Suppose a phosphorus-doped silicon sample gives fewer free electrons than you calculate for donors with a single level, 0.045 eV below the band edge. Two explanations are on the table. Either the donor also has excited levels, here five of them placed 0.0125 eV above the ground level, which hold some electrons back. Or there is still only one level, but it lies deeper, at 0.052 eV; that is a hypothetical rival. We want a measurement that decides. All the curves come from charge neutrality for isolated donors, without acceptors, and are divided by the simple calculation.

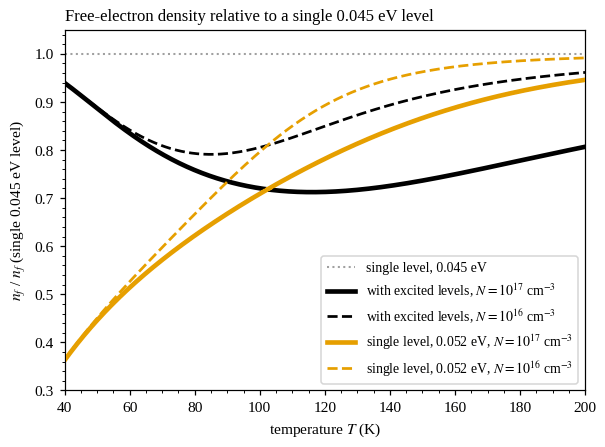

Start where the two solid curves cross, and read the temperature below that point. Now do the same for the two dashed curves, at ten times lower doping. What you find tells you where not to measure.

The reason is that each explanation enters only through an ionization constant $K$, in

$$\frac{n_f^2}{N-n_f}=K,$$

where $n_f$ is the free-electron density and $N$ the donor density. Excited levels divide the simple $K$ by $1+5e^{-0.0125\,\mathrm{eV}/kT}$; the deeper level divides it by $e^{0.007\,\mathrm{eV}/kT}$. Put in the temperature you read: both come to about 2.2. With equal $K$, the two explanations agree for every $N$. A whole series of differently doped samples, measured there, would decide nothing.

So we vary the temperature. Keep the $10^{17}$ cm$^{-3}$ sample, use the crossing as one measuring point, and cool to 40 K for the other. At each temperature, divide the measured density by the simple calculation. Then divide the cold result by the one at the crossing. From the solid curves, excited levels predict $0.94/0.72\approx1.3$, and the deeper level predicts $0.36/0.72=0.5$. Any calibration error that multiplies both densities by the same factor drops out.

Better still, the test doesn't depend on having guessed 0.052 eV correctly. Follow each solid curve from 40 K towards the crossing. A deeper single level always gives a rising ratio, whatever its depth, because its extra binding matters less as $kT$ grows. Excited levels are nearly empty in the cold and fill on warming, so their ratio first falls. The direction decides before any fit.

One check belongs in the plan. At 40 K the simple calculation leaves only about $4\times10^{14}$ free electrons per cm$^3$. Acceptors at even that density, 0.4% of the donors, would change the count noticeably. So measure the acceptor density independently, and if it isn't far below that value, put it into all three calculations before you compare.